# Supply energy of hot-electron programming

**The result.** A floating-gate cell is programmed at constant drain voltage $V_D$ and constant injection efficiency $\eta = I_G/I_D$. Raising its threshold voltage by $\Delta V_T$ then takes from the drain supply the energy

$$W = \frac{V_D\,C_{CG}\,\Delta V_T}{\eta},$$

where $C_{CG}$ is the capacitance between control gate and floating gate. The programming time does not appear. The comments below take the short lines of the argument one by one and supply what each leaves out.

## Comments on the terms

**"The drain current $I_D$."** This is the total current that the drain supply delivers into the drain terminal, conduction plus displacement, counted positive into the cell. The count starts when $V_D$ has reached its constant value and stops before $V_D$ is removed, so the energy of the voltage ramps is not part of $W$.

**"The gate current $I_G$."** This is the net electron current into the floating gate, counted positive when electrons enter. The floating-gate charge $Q$ therefore obeys $dQ/dt = -I_G$. With $q>0$ the elementary charge, each stored electron changes $Q$ by $-q$.

**"The supply energy."** $W$ is the work of the drain supply alone. The control-gate and body supplies have accounts of their own, and losses in a circuit that generates $V_D$ are not included.

**"Secondary-electron injection."** A channel electron creates an electron–hole pair near the drain. The hole moves into the body and creates a second pair there. The electron of this second pair is accelerated back towards the surface and may enter the floating gate. The whole chain enters the result through the one ratio $\eta$.

**"Put in numbers."** Take $\eta =$ 10⁻⁵ and $V_D =$ 3.5 V. For a model cell, assume $C_{CG} =$ 0.5 fF and $\Delta V_T =$ 3 V. The floating gate takes up 1.50 fC, which is 9360 electrons. The drain supply delivers 150 pC and spends 0.525 nJ. Per stored electron this is $qV_D/\eta =$ 3.50 × 10⁵ eV.

## First derivation: charge balance in time

**"The threshold follows the stored charge."** Let the floating gate couple to control gate, drain, source and body through constant capacitances with the sum $C_T = C_{CG}+C_D+C_S+C_B$. Its total charge is

$$Q = C_{CG}(V_{FG}-V_{CG}) + C_D(V_{FG}-V_D) + C_S(V_{FG}-V_S) + C_B(V_{FG}-V_B).$$

Solved for the floating-gate potential, this reads

$$V_{FG} = \frac{C_{CG}V_{CG}+C_DV_D+C_SV_S+C_BV_B+Q}{C_T}.$$

The threshold is measured at fixed read voltages on drain, source and body. It is the control-gate voltage at which $V_{FG}$ reaches a fixed value $V^*$, the threshold of the transistor as seen from its floating gate. Setting $V_{FG}=V^*$ and $V_{CG}=V_T$ gives

$$V_T = \frac{C_TV^* - C_DV_D - C_SV_S - C_BV_B - Q}{C_{CG}}.$$

Between two reads at the same voltages, $Q$ is the one quantity on the right that has changed. Hence

$$\Delta V_T = -\frac{\Delta Q}{C_{CG}}.$$

**"Why $C_{CG}$ and not $C_T$?"** At fixed terminal voltages the charge $\Delta Q$ moves the floating-gate potential by $\Delta Q/C_T$. To undo this shift, the control gate must move by $-\Delta Q/C_T$ divided by the coupling ratio $C_{CG}/C_T$. The total capacitance cancels. Writing $C_T$ in the energy formula would overstate $W$ by the factor $C_T/C_{CG}$.

**"The programming voltages differ from the read voltages."** They do, and this does not matter. The programming pulse fixes $\Delta Q$, and the read fixes how $\Delta Q$ appears as $\Delta V_T$. In the result, $V_D$ is the programming value, while the read voltages have dropped out of the difference.

**"Integrate."** Let the pulse last from $0$ to $t_p$. From $dQ/dt=-I_G$ and the threshold relation,

$$\int_0^{t_p} I_G\,dt = -\Delta Q = C_{CG}\,\Delta V_T.$$

The drain supply does the work

$$W = \int_0^{t_p} V_D I_D\,dt = V_D\int_0^{t_p}\frac{I_G}{\eta}\,dt = \frac{V_D}{\eta}\int_0^{t_p} I_G\,dt = \frac{V_D C_{CG}\,\Delta V_T}{\eta}.$$

The constancy of $V_D$ is used when it leaves the integral, and the constancy of $\eta$ when it follows. The drain current itself may vary in any manner during the pulse.

**"Independent of the programming time."** The statement compares pulses that reach the same $\Delta V_T$. Within a single pulse the energy spent grows with time, in proportion to the threshold shift reached so far. The mean power $W/t_p$ does depend on the duration.

**"But the drain current falls as electrons accumulate."** A model with this feedback shows how the time drops out. Let $x(t)$ be the threshold shift reached at time $t$, and let $a=C_{CG}/C_T$. At fixed programming voltages the floating-gate potential has then fallen by $ax$. Let the drain current be proportional to the remaining overdrive,

$$I_D = g\,(V_0 - a x),$$

with a conductance $g$ and an initial overdrive $V_0$. Since $C_{CG}\,dx/dt = I_G = \eta I_D$,

$$\frac{dx}{dt} = \frac{\eta g}{C_{CG}}(V_0-ax),\qquad x(t) = \frac{V_0}{a}\left(1-e^{-t/\tau}\right),\qquad \tau = \frac{C_{CG}}{\eta g a}.$$

The overdrive is $V_0e^{-t/\tau}$, so the supply energy becomes

$$W = V_D\,gV_0\tau\left(1-e^{-t_p/\tau}\right) = \frac{V_DC_{CG}}{\eta}\,\frac{V_0}{a}\left(1-e^{-t_p/\tau}\right) = \frac{V_DC_{CG}}{\eta}\,x(t_p).$$

The conductance cancels between the size of the current and the time for which it flows. For a target $\Delta V_T < V_0/a$ the duration is

$$t_p = \frac{C_{CG}}{\eta g a}\ln\frac{V_0}{V_0-a\,\Delta V_T}.$$

With assumed values $a =$ 0.6 and $V_0 =$ 4 V, two pulses reach the same threshold shift as follows. The energies in the table come from numerical integration of $V_DI_D$ over each pulse.

The plot below shows the energy that the drain supply has spent up to time $t$ in each of the two pulses, with $V_D =$ 3.5 V, $\eta =$ 10⁻⁵, $C_{CG} =$ 0.5 fF and the above values of $a$ and $V_0$ held fixed. Each curve rises ever more slowly as the drain current falls, and stays level once its pulse has ended. The short pulse reaches its final level after 10 µs and the long one after 50 µs, but the level is the same, 0.525 nJ.

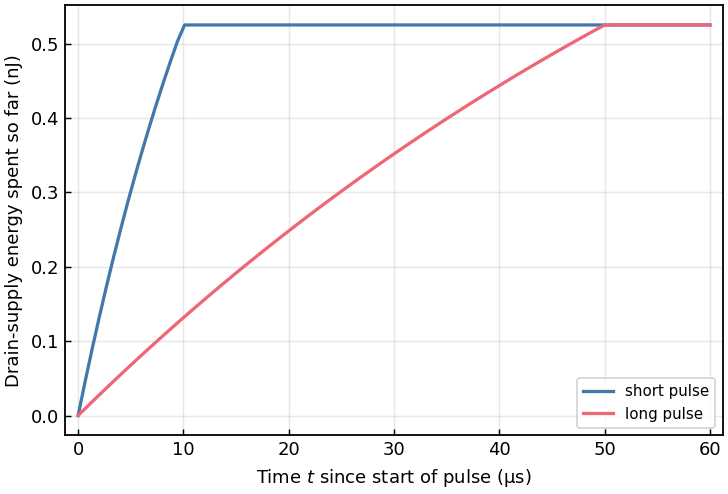

| Quantity | Short pulse | Long pulse |
|---|---|---|
| Duration (µs) | 10 | 50 |
| Conductance $g$ (µA/V) | 4.98 | 0.996 |
| Drain current at start (µA) | 19.9 | 3.99 |
| Drain current at end (µA) | 11.0 | 2.19 |
| Mean power (µW) | 52.5 | 10.5 |
| Energy (nJ) | 0.525 | 0.525 |

**"What if $\eta$ was obtained from the conduction current?"** As electrons enter the floating gate, its potential falls, and the charge $C_D(V_D-V_{FG})$ on the drain side of the coupling capacitance grows. During programming $dV_{FG}/dt=-I_G/C_T$, so the supply delivers the displacement current $C_DI_G/C_T$ in addition to the conduction current $I_c$. With $\eta_c=I_G/I_c$,

$$\frac1\eta = \frac{I_c + C_DI_G/C_T}{I_G} = \frac1{\eta_c}+\frac{C_D}{C_T}.$$

If $\eta_c$ is constant, so is $\eta$. Because $C_D<C_T$, replacing $\eta$ by $\eta_c$ lowers the calculated energy by a fraction smaller than $\eta_c$.

**"And if $\eta$ changes during the pulse?"** Suppose $\eta$ depends on the threshold shift $x$ reached so far, but not separately on time or on the size of the current. While $I_G>0$, $x$ rises steadily and can replace $t$ as the variable, with $I_G\,dt=C_{CG}\,dx$:

$$W = V_DC_{CG}\int_0^{\Delta V_T}\frac{dx}{\eta(x)}.$$

The energy is still independent of the programming time. The average that belongs in the simple formula is the harmonic mean of $\eta$ over the threshold shift. As an example, let $\eta(x)=\eta_0e^{-x/b}$. Then

$$W = \frac{V_DC_{CG}}{\eta_0}\,b\left(e^{\Delta V_T/b}-1\right).$$

With $\eta_0$ equal to the efficiency used above and an assumed $b =$ 3 V, the energy is 1.72 times the value for constant $\eta_0$. Inserting the arithmetic mean of $\eta$ over $x$ would give a factor of 1.58, which is too small.

## Second derivation: counting carriers

This route uses no time integral and no differential equation. It asks how much charge passes the drain, on average, before a prescribed number of electrons has been stored.

**"The threshold counts the electrons."** At the read threshold the floating gate has the potential $V^*$, whatever charge it holds. The fields towards channel, source, drain and body are then the same before and after programming. By Gauss's law, so is the charge on the faces of the floating gate that look towards them. The extra charge $-Nq$ of $N$ stored electrons must sit on the face towards the control gate. That face carries $C_{CG}(V^*-V_T)$, and therefore

$$-C_{CG}\,\Delta V_T = -Nq,\qquad N = \frac{C_{CG}\,\Delta V_T}{q}.$$

**"One cascade as the unit of counting."** Call a cascade everything that follows from one electron entering the channel at the source: its passage, the pairs it creates, and the further pairs created by the holes. Let a cascade put at most one electron on the floating gate. Let $X\ge 0$ be the charge, in units of $q$, that the drain supply delivers because of this cascade. $X$ counts the electrons collected by the drain and includes displacement charge, so it need not be an integer.

When $i$ electrons are already stored, let a cascade inject with probability $p_i>0$ and let $X$ have the finite mean $\bar x_i$. If cascades start at the rate $r$, the mean currents are $I_G=qrp_i$ and $I_D=qr\bar x_i$. Hence

$$\eta_i = \frac{I_G}{I_D} = \frac{p_i}{\bar x_i}.$$

The rate has cancelled, and with it the time scale.

**"Why is $\eta$ not simply the injection probability?"** The probability $p_i$ refers to one electron entering at the source, whereas $\eta_i$ refers to one elementary charge delivered by the drain supply. The two agree when $\bar x_i=1$. Pair creation can raise $\bar x_i$ above 1, and the energy account needs the ratio.

**"The cost of the next electron."** Number the cascades $n=1,2,\dots$ from the moment when $i$ electrons are stored, and let cascade $T$ be the first that injects. The mean drain charge up to and including cascade $T$, in units of $q$, is

$$E\!\left[\sum_{n=1}^{T}X_n\right] = \sum_{n=1}^{\infty}E\!\left[X_n\,\mathbf 1_{T\ge n}\right],$$

where $\mathbf 1_{T\ge n}$ is 1 if $T\ge n$ and 0 otherwise. Sum and mean may be exchanged because all terms are non-negative.

The event $T\ge n$ says that the first $n-1$ cascades injected nothing. It depends only on the first $n-1$ cascades, so for independent cascades it is independent of $X_n$ and has the probability $(1-p_i)^{n-1}$. The geometric series gives

$$\sum_{n=1}^{\infty}\bar x_i\,(1-p_i)^{n-1} = \frac{\bar x_i}{p_i} = \frac{1}{\eta_i}.$$

**"Is the successful cascade counted correctly?"** Within one cascade, $X$ and the injection may be correlated: a cascade that creates many pairs may deliver more drain charge and also be more likely to inject. The step above does not require their independence. It compares $X_n$ with the outcomes of earlier cascades, and the sum includes the injecting cascade itself.

**"Add the stages."** Storing $N$ electrons passes through the stages $i=0,1,\dots,N-1$. Means add, and each elementary charge delivered at the voltage $V_D$ costs the supply $qV_D$. The mean energy is

$$\overline W = qV_D\sum_{i=0}^{N-1}\frac1{\eta_i}.$$

For constant $\eta_i=\eta$ this becomes

$$\overline W = \frac{qV_DN}{\eta} = \frac{V_DC_{CG}\,\Delta V_T}{\eta}.$$

The probabilities $p_i$ and the means $\bar x_i$ may both change as the floating gate fills. Constancy of their ratio is sufficient.

**"How far does a single programming event scatter?"** The counting gives this too, once the joint distribution of $X$ and injection is specified for each stage. Take a model in which each cascade delivers either one electron to the drain or one to the floating gate, with $C_D=0$ and a constant injection probability $p$. Then $\bar x=1-p$ and $\eta=p/(1-p)$, so that $p=\eta/(1+\eta)$. The number of drain electrons per stored electron is geometrically distributed, with mean $(1-p)/p=1/\eta$ and variance

$$\frac{1-p}{p^2} = \frac{1+\eta}{\eta^2}.$$

The $N$ stages are independent, so their variances add. The relative standard deviation of the energy is

$$\frac{\sigma_W}{\overline W} = \frac{\sqrt{N(1+\eta)}/\eta}{N/\eta} = \sqrt{\frac{1+\eta}{N}}.$$

For the model cell this is 1.0 %. The number of stored electrons sets the scatter. The far larger number of drain electrons does not reduce it, because the waiting for each injection is itself random.

## What each route assumes

**Both routes** assume a constant $V_D$ during the count, a constant $\eta$ for the simple formula, a constant $C_{CG}$, and equal read voltages before and after programming. Both take the threshold to be reached at a fixed floating-gate potential $V^*$.

**The charge balance** treats charge and current as continuous quantities. As written, it also takes the capacitances to drain, source and body as constant. It needs no model of how the electrons reach the floating gate. Since $I_G$ is the net current, electrons that leave the floating gate during the pulse are covered, provided that the net ratio $I_G/I_D$ is constant.

**The counting of carriers** treats charge as discrete and yields a mean energy for a prescribed number of stored electrons. It assumes that cascades in the same stage are independent and identically distributed, that each injects at most one electron, and that no stored electron leaves. The drain charge per cascade must be non-negative with a finite mean. The capacitances to channel, drain, source and body need not be constant, because the argument from Gauss's law uses their unchanged fields at threshold.